# Intrinsic-layer resistance of a p-i-n diode with finite diffusion length

## Model and result

A forward-biased p-i-n diode fills its intrinsic layer (i-layer) with electrons and holes, and this stored plasma conducts a superposed radio-frequency (RF) current. The carriers enter at the two faces and recombine as they spread inward, so the resistance of the layer depends on the ratio of its width to the diffusion length.

The layer has cross-section $A$ and occupies $-W/2\le x\le W/2$, with the $p^+$ region on the left and the $n^+$ region on the right. Currents and the electric field $E$ are positive in the $+x$ direction, and the forward bias current is $I>0$. The electron and hole densities are $n$ and $p$, the elementary charge is $q$, Boltzmann's constant is $k$ and the temperature is $T$. The model has five premises.

1. The layer is one-dimensional, isothermal and of fixed width. Its carriers are nondegenerate, so the Einstein relation $D=\mu kT/q$ links diffusion constant and mobility.
2. Electrons and holes have the same mobility $\mu$, independent of position, density, field and frequency.
3. The injected density far exceeds the doping and the equilibrium density, and the layer is quasi-neutral, $n=p$. Displacement current is dropped.
4. Pairs recombine at the rate $p/\tau$ per unit volume, with a constant lifetime $\tau$.
5. Recombination is confined to the i-layer: no electron current crosses the left face and no hole current crosses the right face.

With equal diffusion constants $D_n=D_p=D$, the ambipolar diffusion constant $2D_nD_p/(D_n+D_p)$ is $D$ itself. The ambipolar diffusion length and the reduced half-width are

$$L=\sqrt{D\tau},\qquad u=\frac{W}{2L}.\tag{1}$$

The resistance $R$ is defined as the ratio of the RF voltage between the two faces of the neutral layer to a small RF current, at frequencies too high for the carrier profile to follow the signal. The voltages across the two junctions and the contacts are not part of it. The result to be derived is

$$R=\frac{2kT}{qI}\,\sinh u\,\arctan(\sinh u).\tag{2}$$

The first route solves the transport equations as a boundary-value problem and calculates a voltage. The second counts random walkers and calculates the heat that an RF current produces.

## First route: transport equations and small-signal impedance

### The ambipolar equation

With $n=p$ and a common mobility, the hole and electron current densities are

$$J_p=q\mu pE-qD\frac{\partial p}{\partial x},\qquad J_n=q\mu pE+qD\frac{\partial p}{\partial x}.\tag{3}$$

The diffusion terms cancel in the sum, and the drift terms cancel in the difference:

$$J=J_n+J_p=2q\mu pE,\qquad J_n-J_p=2qD\frac{\partial p}{\partial x}.\tag{4}$$

The continuity equations for holes and electrons read

$$\frac{\partial p}{\partial t}=-\frac1q\frac{\partial J_p}{\partial x}-\frac p\tau,\qquad \frac{\partial p}{\partial t}=\frac1q\frac{\partial J_n}{\partial x}-\frac p\tau.\tag{5}$$

Subtracting them gives $\partial J/\partial x=0$, so $J=I_{\rm tot}(t)/A$ throughout the layer, where $I_{\rm tot}$ is the total diode current. Averaging them and using the second of Eqs. (4) gives

$$\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2}-\frac p\tau.\tag{6}$$

By premise 5, $J_n-J_p$ equals $-J$ at the left face and $+J$ at the right face. The boundary conditions are therefore

$$\left.\frac{\partial p}{\partial x}\right|_{x=\pm W/2}=\pm\frac{I_{\rm tot}(t)}{2qAD}.\tag{7}$$

The field has dropped out of Eqs. (6) and (7), which are linear in $p$ and $I_{\rm tot}$. Once $p$ is known, the first of Eqs. (4) gives the field, and its integral is the voltage across the layer:

$$V(t)=\int_{-W/2}^{W/2}E\,dx=\frac{I_{\rm tot}(t)}{2q\mu A}\int_{-W/2}^{W/2}\frac{dx}{p(x,t)}.\tag{8}$$

### The steady state

For $I_{\rm tot}=I$, Eq. (6) becomes $p_0''=p_0/L^2$, whose solutions are combinations of $\cosh(x/L)$ and $\sinh(x/L)$. The slopes at the two faces are opposite, which removes the odd term. The coefficient $C$ of the even term follows from $(C/L)\sinh u=I/(2qAD)$. With $D=L^2/\tau$,

$$p_0(x)=\frac{I\tau}{2qAL}\,\frac{\cosh(x/L)}{\sinh u}.\tag{9}$$

The density at either face is $\cosh u$ times that at the centre. The stored charge of each carrier type is

$$Q=qA\int_{-W/2}^{W/2}p_0\,dx=I\tau,\tag{10}$$

whatever the value of $u$. The steady field is $I/(2q\mu Ap_0)$. Since $L^2/(\mu\tau)=kT/q$, it can be written

$$E_0(x)=\frac{kT}{qL}\,\frac{\sinh u}{\cosh(x/L)}.\tag{11}$$

Put $\xi=x/L$. The derivative of $\arctan(\sinh\xi)$ is $\cosh\xi/(1+\sinh^2\xi)=1/\cosh\xi$, so the steady voltage is

$$V_0=\frac{kT}{q}\sinh u\int_{-u}^{u}\frac{d\xi}{\cosh\xi}=\frac{2kT}{q}\,\sinh u\,\arctan(\sinh u).\tag{12}$$

This voltage does not depend on $I$, because the conductivity at every point grows in proportion to the current. The differential resistance $dV_0/dI$ of the layer is thus zero. The quotient $V_0/I$ has the form of Eq. (2), and it remains to show that this quotient is the resistance presented to an RF signal.

### Response to a small RF current

Let $I_{\rm tot}=I+\mathrm{Re}(I_1e^{j\omega t})$, with $j^2=-1$, and write the density as $p_0+\mathrm{Re}(p_1e^{j\omega t})$. Equation (6) gives

$$p_1''=\frac{s^2}{L^2}\,p_1,\qquad s=\sqrt{1+j\omega\tau},\qquad \mathrm{Re}\,s>0.$$

Equation (7) fixes the slopes of $p_1$ at $\pm I_1/(2qAD)$. The steps that led to Eq. (9) now yield

$$p_1(x)=\frac{I_1\tau}{2qAL}\,\frac{\cosh(sx/L)}{s\,\sinh(su)}.\tag{13}$$

For $|I_1|\ll I$ and $|p_1|\ll p_0$, Eq. (8) may be expanded to first order in the signal. The voltage amplitude $V_1$ has one part from the change of current and one from the change of density, so the impedance of the layer is

$$Z=\frac{V_1}{I_1}=\frac{1}{2q\mu A}\left[\int_{-W/2}^{W/2}\frac{dx}{p_0}-\frac{I}{I_1}\int_{-W/2}^{W/2}\frac{p_1}{p_0^2}\,dx\right].$$

The first term is $V_0/I$. Taking it out as a factor and inserting Eqs. (9) and (13) gives

$$Z=\frac{V_0}{I}\,(1-F),\qquad F=\frac{\sinh u}{\arctan(\sinh u)}\,\frac{1}{s\sinh(su)}\int_0^u\frac{\cosh(s\xi)}{\cosh^2\xi}\,d\xi.\tag{14}$$

The function $F$ measures the modulation of the conductivity by the signal. At $\omega=0$ we have $s=1$, the integral equals $\arctan(\sinh u)$, and $F=1$. Then $Z=0$, in agreement with $dV_0/dI=0$.

To bound $F$ at other frequencies, let $a=\mathrm{Re}\,s$. The inequalities $|\cosh(s\xi)|\le\cosh(a\xi)$ and $\cosh\xi\ge1$ show that the modulus of the integral is at most $\sinh(au)/a$. In the denominator, $|\sinh(su)|\ge\sinh(au)$. Because $s^2$ has a positive real part, the argument of $s$ is less than $\pi/4$, and $a\ge|s|/\sqrt2$. With $|s|^2=\sqrt{1+\omega^2\tau^2}$ these combine to

$$|F|\le\frac{\sinh u}{\arctan(\sinh u)}\,\frac{\sqrt2}{\sqrt{1+\omega^2\tau^2}}.\tag{15}$$

Hence $F\to0$ as $\omega\tau\to\infty$ at fixed $u$. The impedance tends to the real value $R=V_0/I$, which by Eq. (12) is Eq. (2).

## Second route: random walks and dissipated power

### The carriers as a population of walkers

Count the carriers without regard to sign, and let $N(x)=A(n+p)$ be their number per unit length. In a time $dt$ the field carries $\mu EpA\,dt$ holes across a given plane, and $\mu EnA\,dt$ electrons across it in the opposite direction. Since $n=p$, the number of carriers on each side is unchanged. For the purpose of this count, the carriers can be replaced by walkers that feel no field and make unbiased thermal steps, with a mean square displacement $2Dt$ after a time $t$.

Recombination removes $2p/\tau$ carriers per unit volume and time from a population of density $2p$. Each walker is therefore removed at the rate $1/\tau$ and survives to age $t$ with probability $e^{-t/\tau}$.

The left face admits holes at the net rate $I/q$ and passes no electrons. The right face admits electrons at the same rate and passes no holes. Each face thus acts as a reflecting wall at which walkers are released at the rate $I/q$. The steady population at a point is this rate multiplied by the mean time that a walker spends there, summed over the two sources.

### Residence time on an unbounded line

First remove the walls. By the central limit theorem, a walker that has made many independent steps of finite variance has a Gaussian distribution of displacement $z$. Weighting this distribution by the survival probability and summing over all ages gives the mean time spent per unit length at $z$:

$$G(z)=\int_0^\infty\frac{e^{-z^2/(4Dt)}}{\sqrt{4\pi Dt}}\,e^{-t/\tau}\,dt.\tag{16}$$

The substitutions $t=\tau y^2$ and $b=|z|/(2L)$ turn this into

$$G=\frac{\tau}{L\sqrt\pi}\,K(b),\qquad K(b)=\int_0^\infty e^{-y^2-b^2/y^2}\,dy.$$

For $b>0$, differentiate $K$ under the integral sign and take $b/y$ as the new variable. The exponent keeps its form, and the result is $K'=-2K$. The Gaussian integral gives $K(0)=\sqrt\pi/2$, so $K=(\sqrt\pi/2)e^{-2b}$ and

$$G(z)=\frac{\tau}{2L}\,e^{-|z|/L}.\tag{17}$$

The integral of $G$ over the line is $\tau$, the mean life of a walker.

### Reflecting faces

An unbiased walk between two reflecting walls is obtained from a free walk by folding the line back and forth onto the layer. Let $z=x+W/2$ be the distance from the left face. The points of the unbounded line that fold onto $z$ are $\pm z+2mW$, with $m$ any integer.

Since $G$ is even, a walker released at the left face spends the time $2\sum_mG(z+2mW)$ per unit length at $z$. For a walker released at the right face, $z$ is replaced by $W-z$, and the time is $2\sum_mG(z-W+2mW)$. The first sum contains the even multiples of $W$ and the second the odd multiples, so together they give

$$N=\frac{2I}{q}\sum_{m=-\infty}^{\infty}G(z+mW).\tag{18}$$

For $0\le z\le W$, the terms with $m\ge0$ and those with $m\le-1$ form two geometric series, each of ratio $e^{-W/L}=e^{-2u}$. Their sum is

$$N=\frac{I\tau}{qL}\,\frac{e^{-z/L}+e^{-(W-z)/L}}{1-e^{-2u}}=\frac{I\tau}{qL}\,\frac{e^{x/L}+e^{-x/L}}{e^{u}-e^{-u}}.\tag{19}$$

The total number of walkers, $\int N\,dx$, is $2I\tau/q$, which is the total release rate multiplied by the mean life.

### Heat produced by the RF current

Now superpose an RF current $\tilde I(t)$ of zero mean, and take the population (19) to remain frozen during a cycle. A carrier of mobility $\mu$ drifting at velocity $v$ meets a friction force of magnitude $q|v|/\mu$ and dissipates the power $qv^2/\mu$. Its velocity is the sum of a steady part and an RF part. The cross term in the square averages to zero over a cycle, so the RF heat can be calculated separately.

Let $v_p$ and $v_n$ be the RF velocities of holes and electrons, each species having $N/2$ members per unit length. No charge accumulates, so every cross-section carries the same current, $q(N/2)(v_p-v_n)=\tilde I$. The general solution of this constraint is

$$v_p=w+\frac{\tilde I}{qN},\qquad v_n=w-\frac{\tilde I}{qN},$$

where $w$ is a velocity common to both species. The power dissipated per unit length is

$$\frac{qN}{2\mu}\left(v_p^2+v_n^2\right)=\frac{\tilde I^2}{q\mu N}+\frac{qN}{\mu}\,w^2.\tag{20}$$

Thomson's principle of minimum dissipation states that a given current divides among linear resistive paths so as to produce the least heat. Here the paths are the electron and hole populations, and the minimum lies at $w=0$. Equating the total heat to $R\tilde I^2$ gives

$$R=\int_{-W/2}^{W/2}\frac{dx}{q\mu N(x)}.\tag{21}$$

Insert Eq. (19) and substitute $y=e^{x/L}$, so that $dx=L\,dy/y$:

$$R=\frac{L^2\,(e^u-e^{-u})}{\mu I\tau}\int_{e^{-u}}^{e^{u}}\frac{dy}{1+y^2}=\frac{2L^2\sinh u}{\mu I\tau}\left[\arctan e^{u}-\arctan e^{-u}\right].$$

The angle in brackets lies between $0$ and $\pi/2$. By the subtraction formula its tangent is $(e^u-e^{-u})/(1+e^ue^{-u})=\sinh u$. Therefore

$$R=\frac{2L^2}{\mu I\tau}\,\sinh u\,\arctan(\sinh u).\tag{22}$$

The Einstein relation gives $L^2/(\mu\tau)=kT/q$, and Eq. (22) becomes Eq. (2).

## Thin and thick layers

The charge-control model spreads the stored charge $Q=I\tau$ uniformly, with density $Q/(qAW)$. The resistance of that uniform slab is

$$R_{\rm cc}=\frac{W^2}{2\mu I\tau}=\frac{2kT}{qI}\,u^2.\tag{23}$$

With angle brackets denoting an average across the layer, Eqs. (8) and (10) give

$$\frac{R}{R_{\rm cc}}=\langle p_0\rangle\left\langle\frac1{p_0}\right\rangle=\frac{\sinh u\,\arctan(\sinh u)}{u^2}.\tag{24}$$

By the Cauchy–Schwarz inequality this product of averages exceeds 1 for a nonuniform profile. The charge-control value is therefore a lower bound on $R$.

For small $u$, use $\sinh u=u+u^3/6+u^5/120+\dots$ and $\arctan(\sinh u)=u-u^3/6+u^5/24-\dots$. The terms in $u^4$ cancel in the product, leaving

$$R=\frac{W^2}{2\mu I\tau}\left[1+\frac{u^4}{45}+O(u^6)\right].\tag{25}$$

Thus $R$ tends to the charge-control result, with a relative correction of fourth order. The order follows from Eq. (24). Write $p_0=\langle p_0\rangle(1+\eta)$, where $\eta\approx(\xi^2-u^2/3)/2$ is of second order. The mean of $\eta$ vanishes, so the leading correction to the product of averages is $\langle\eta^2\rangle=u^4/45$.

For large $u$, the arctangent tends to $\pi/2$ and

$$R\approx\frac{\pi kT}{2qI}\,e^{W/(2L)}.\tag{26}$$

The resistance then grows exponentially with width, because the central density in Eq. (9) falls as $e^{-u}$ and the whole current must pass through that region.

Compared with its two limiting forms, the full resistance (2) lies above the charge-control value (23) and below the thick-layer form (26), as the plot shows in units of $2kT/(qI)$, in which all three depend on $u$ alone. It passes from one limit to the other near $u=2$, where neither is accurate. At $u=1$ it exceeds $R_{\rm cc}$ by only 1.7 per cent, whereas at $u=4$ it is 2.6 times $R_{\rm cc}$ and the thick-layer form is too high by only 2.4 per cent.

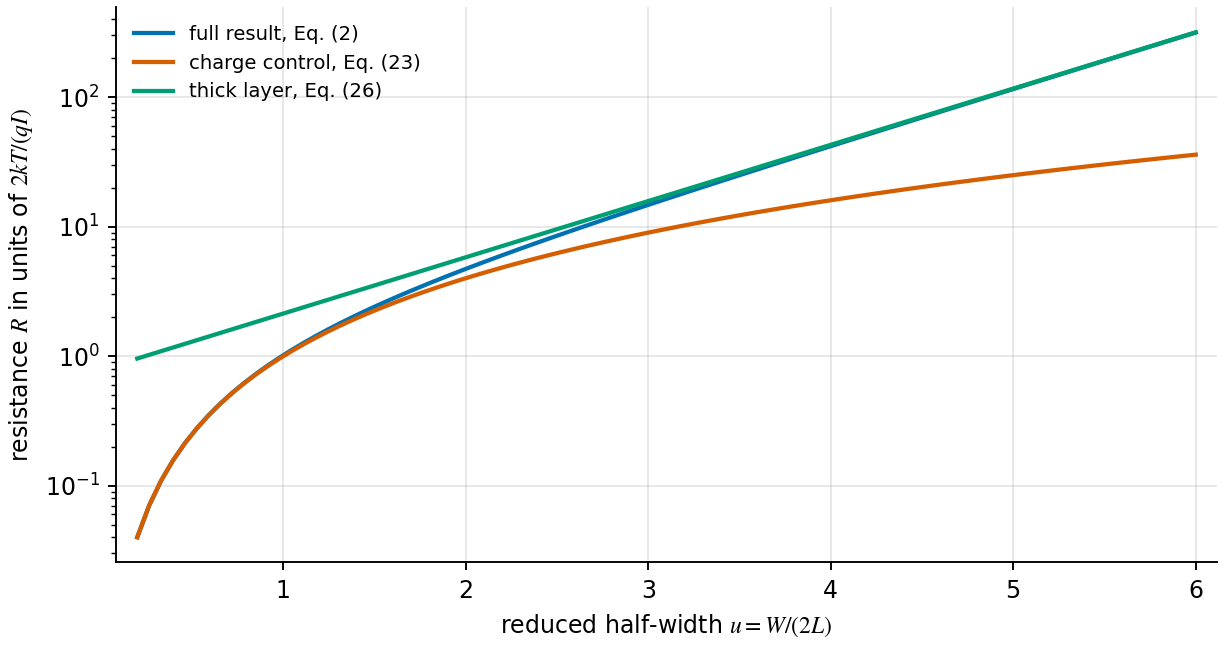

## A model of a GaAs diode

Take a GaAs diode with $W$ = 3 µm and $\tau$ = 2 ns, biased at $I$ = 10 mA at 300 K. We represent it by a model with an assumed common mobility of 1000 cm²/(V s) and an assumed area of 0.01 mm². The permittivity $\varepsilon$ is $\varepsilon_0$ times the compiled static dielectric constant of GaAs, 12.87 (Rakita 2019). The results rest on the assumed parameters and belong to the model, not to the material.

The diffusion constant is 25.9 cm²/s, so that $L$ = 2.27 µm and $u$ = 0.660. The stored charge is 20 pC. The density is 3.87 × 10¹⁵ cm⁻³ at the centre and 4.75 × 10¹⁵ cm⁻³ at the faces. Equations (12) and (2) give $V_0$ = 22.6 mV and $R$ = 2.258 Ω, against $R_{\rm cc}$ = 2.250 Ω. The density at the faces exceeds that at the centre by 23 per cent, while the resistance exceeds the charge-control value by 0.38 per cent.

The table adds three other assumed mobilities at the same width, lifetime, current and temperature. A lower mobility shortens $L$ and raises both $R$ and its ratio to $R_{\rm cc}$.

| Assumed $\mu$ in cm²/(V s) | $L$ in µm | $u$ | $R$ in Ω | $R/R_{\rm cc}$ |
|---|---|---|---|---|
| 100 | 0.719 | 2.09 | 27.1 | 1.2059 |
| 300 | 1.25 | 1.20 | 7.75 | 1.0337 |
| 1000 | 2.27 | 0.660 | 2.26 | 1.0038 |
| 3000 | 3.94 | 0.381 | 0.750 | 1.0004 |

## What each route assumes

### Premises common to both

Both routes use premises 1 to 5, so their agreement checks the calculation within that model. Both also need a stored charge equal to $I\tau$, which rests on premises 4 and 5. If minority currents $I_n$ and $I_p$ left through the left and right faces, integration of the steady continuity equation would give $Q=\tau(I-I_n-I_p)$ instead.

Premise 3 can be tested on the solution. Gauss's law requires $p-n=(\varepsilon/q)\,dE_0/dx$. Differentiating Eq. (11) and using $|\sinh\xi|/\cosh^2\xi\le1/2$ gives

$$\frac{|p-n|}{p_0}\le\frac{\varepsilon kT\sinh u}{2q^2L^2p_0(0)}.\tag{27}$$

The ratio of displacement current to conduction current is largest at the centre, where the conductivity is least. Dropping the displacement current therefore requires

$$\frac{\omega\varepsilon}{2q\mu p_0(0)}\ll1.\tag{28}$$

For the model diode with a mobility of 1000 cm²/(V s), the bound (27) is 3.3 × 10⁻⁴. At a signal frequency of 2 GHz the ratio (28) is 0.012.

### The first route

The first route takes the local drift-diffusion currents (3) and the continuity equations (5) as its starting point. Equal mobilities enter through Eq. (4). For unequal mobilities the total current would contain the additional term $q(D_n-D_p)\,\partial p/\partial x$, and the slopes at the two faces would differ in magnitude.

The route needs a signal small enough for Eq. (8) to be linearised, but it does not assume a frozen profile. It derives the frequency dependence, and Eq. (15) supplies a sufficient condition for $Z\approx R$:

$$\omega\tau\gg\frac{\sqrt2\,\sinh u}{\arctan(\sinh u)}.\tag{29}$$

For the same model diode at 2 GHz, $\omega\tau$ = 25.1. Equation (14) gives $|Z-R|/R=|F|$ = 0.037, within the bound of 0.065 from Eq. (15).

### The second route

The second route assumes independent, unbiased steps that are short compared with $W$ and $L$ and brief compared with $\tau$, so that the Gaussian distribution applies. It assumes a removal rate independent of age and position, and faces that reflect. Equal mobilities enter through the cancellation of drift in the carrier count. For unequal mobilities a net particle flux $(\mu_p-\mu_n)pE$ would remain.

The dissipation argument assumes a friction force linear in velocity and a population frozen over the RF cycle. It needs no electric field and no boundary-value problem, and it uses the Einstein relation in the last step alone, from Eq. (22) to Eq. (2). Because the frozen population is one of its premises, it supplies no frequency condition of its own. That condition comes from the first route: under premises 1 to 5, Eq. (2) is the small-signal impedance of the layer at frequencies that satisfy both (28) and (29).